# Polymorph crossover and two-phase window in Ge-doped zirconia

Dear colleague,

A Ge-doped $\mathrm{ZrO_2}$ film can contain tetragonal regions at equilibrium even when its average Ge content lies below the composition at which the two polymorphs have equal free energy. The cause is partitioning: Ge collects in the tetragonal phase and leaves the monoclinic phase. The following problem puts this in numbers for a model film.

## Problem

Let $x$ be the fraction of cations that are Ge. In the model, Ge replaces Zr one for one, and each cation comes with two oxygen atoms. The competing phases are monoclinic (m) and tetragonal (t). Let $f_m(x)$ and $f_t(x)$ be their Gibbs free energies per cation at fixed temperature and pressure. Cations mix ideally within each phase, and at equal composition

$$f_t(x)-f_m(x)=D-xW,\qquad W>D>0 .$$

Cations can redistribute through the film, and interface and strain energies are set to zero.

| Quantity | Value |
|---|---|
| Temperature $T$ | 1000 K |
| $D$, assumed | 20 meV per cation |
| $W$, assumed | 200 meV per cation |
| Average Ge fraction of the film, $X$ | 0.08 |

Find:

1. the composition $x_0$ of equal free energy, and the favoured phase of a film held uniform at $X$;
2. the compositions $x_m$ and $x_t$ of the coexisting phases;
3. the tetragonal fraction of the film, the share of its Ge in that phase, and the free energy gained by separating;
4. the values of $D$, $W$ and $x_0$ that would follow if a second film, equilibrated at the same temperature, gave the hypothetical readings $x_m$ = 0.03 and $x_t$ = 0.2.

## Solution

### 1. The uniform film

Setting $f_t=f_m$ at one common composition gives

$$x_0=\frac{D}{W}.$$

Hence $x_0$ = (20 meV)/(200 meV) = 0.100. At the film's own composition, $D-XW$ = 4 meV per cation. This is positive, so a film held uniform favours the monoclinic phase.

### 2. The coexisting phases

For phase $p$ = m or t, ideal mixing means

$$f_p(x)=(1-x)A_p+xB_p+kT\left[x\ln x+(1-x)\ln(1-x)\right],$$

where $A_p$ and $B_p$ are the free energies per cation of pure $\mathrm{ZrO_2}$ and pure $\mathrm{GeO_2}$ in the structure of phase $p$, and $k$ is Boltzmann's constant. The mixing term is the same function in both phases. Comparing the difference $f_t-f_m$ with $D-xW$ at $x=0$ and $x=1$ therefore gives

$$A_t-A_m=D,\qquad B_t-B_m=D-W .$$

The chemical potentials of the two formula units are the intercepts of the tangent to $f_p$ at $x=0$ and $x=1$:

$$\mu_{\mathrm{Zr}}^{p}=f_p-x f_p'=A_p+kT\ln(1-x),$$

$$\mu_{\mathrm{Ge}}^{p}=f_p+(1-x)f_p'=B_p+kT\ln x .$$

At coexistence each chemical potential has the same value in both phases. With

$$a=e^{-D/kT},\qquad b=e^{(W-D)/kT},$$

the two equalities become

$$1-x_t=a(1-x_m),\qquad x_t=b\,x_m .$$

Inserting the second into the first gives $1-bx_m=a-ax_m$, and so

$$x_m=\frac{1-a}{b-a},\qquad x_t=\frac{b(1-a)}{b-a}.$$

Since $a<1<b$, both compositions lie between 0 and 1, and $x_t>x_m$.

For the numbers, $kT$ = 86.2 meV. Then

- $a$ = exp[−(20 meV)/(86.2 meV)] = 0.793;
- $b$ = exp[(180 meV)/(86.2 meV)] = 8.08;
- $x_m$ = 0.0284 and $x_t$ = 0.230.

The crossover lies inside this window for every $W>D>0$. To see this, note that equal chemical potentials give the two curves a common tangent $L(x)$, touching $f_m$ at $x_m$ and $f_t$ at $x_t$. Both curves are strictly convex, because

$$f_p''=\frac{kT}{x(1-x)}>0 .$$

Each curve therefore lies above $L$ away from its own point of contact. At $x_m$ this means $f_t>f_m$, hence $x_m<x_0$. At $x_t$ it means $f_m>f_t$, hence $x_t>x_0$.

### 3. The film after separation

However the film divides into regions of the two phases, its average free energy per cation is at least $L(X)$. For $x_m<X<x_t$, equality requires that all monoclinic regions have composition $x_m$ and all tetragonal regions $x_t$. Our film has $X$ = 0.08, which lies in this interval, so its equilibrium state is the two-phase mixture.

Let $\phi$ be the fraction of cations in the tetragonal phase. Conservation of Ge requires $X=(1-\phi)x_m+\phi x_t$, so

$$\phi=\frac{X-x_m}{x_t-x_m}.$$

This gives $\phi$ = 0.256. The share of all Ge atoms that sit in the tetragonal phase is $\phi x_t/X$ = 0.736.

The free energy gained is measured from the uniform monoclinic film, which part 1 showed to be the lower of the two uniform states. The common tangent has the value

$$L(X)=(1-X)\left[A_m+kT\ln(1-x_m)\right]+X\left[B_m+kT\ln x_m\right].$$

Subtracting it from $f_m(X)$ cancels $A_m$ and $B_m$:

$$f_m(X)-L(X)=kT\left[X\ln\frac{X}{x_m}+(1-X)\ln\frac{1-X}{1-x_m}\right].$$

With $kT$ = 86.2 meV, the gain is 2.81 meV per cation.

So the uniform comparison predicts a wholly monoclinic film, while redistribution of the cations places the fraction 0.256 of them in the tetragonal phase. The two answers belong to different constraints: fixed composition everywhere in the first case, fixed average composition in the second.

How can a film whose average composition favours the monoclinic phase still lower its free energy by forming tetragonal regions? The plot shows $f_m$ and $f_t$ measured from the common tangent $L$, at $T$ = 1000 K with $D$ = 20 meV and $W$ = 200 meV per cation. At $X$ the monoclinic curve is the lower of the two, yet it lies 2.81 meV above the tangent, which the film reaches by dividing into the compositions where the curves touch zero, $x_m$ = 0.0284 and $x_t$ = 0.230.

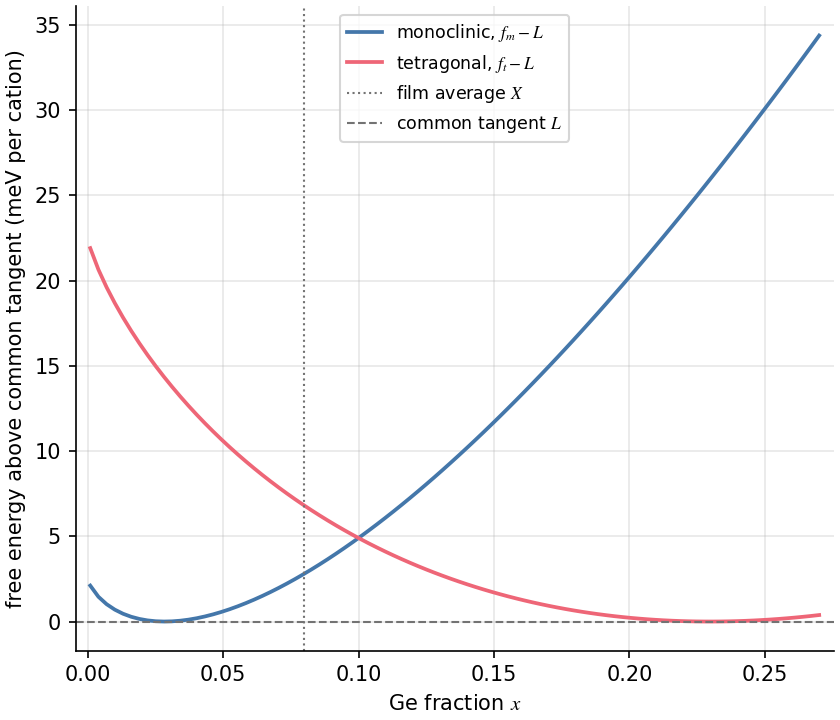

### 4. From measured compositions back to energies

The two coexistence equations can be solved for the energies:

$$D=kT\ln\frac{1-x_m}{1-x_t},\qquad W-D=kT\ln\frac{x_t}{x_m}.$$

For the hypothetical readings 0.03 and 0.2,

- $D$ = (86.2 meV) × ln(0.970/0.800) = 16.6 meV per cation;
- $W-D$ = (86.2 meV) × ln(0.2/0.03) = 163 meV per cation;
- $W$ = 180 meV per cation.

The crossover of this second film is then $x_0=D/W$ = 0.0922. Written out in terms of the readings, it is

$$x_0=\frac{\ln\dfrac{1-x_m}{1-x_t}}{\ln\dfrac{x_t(1-x_m)}{x_m(1-x_t)}} .$$

The factor $kT$ has cancelled. Within the model, two compositions from phases in mutual equilibrium thus fix the crossover at their common temperature without a value for that temperature; the energies $D$ and $W$ do require it.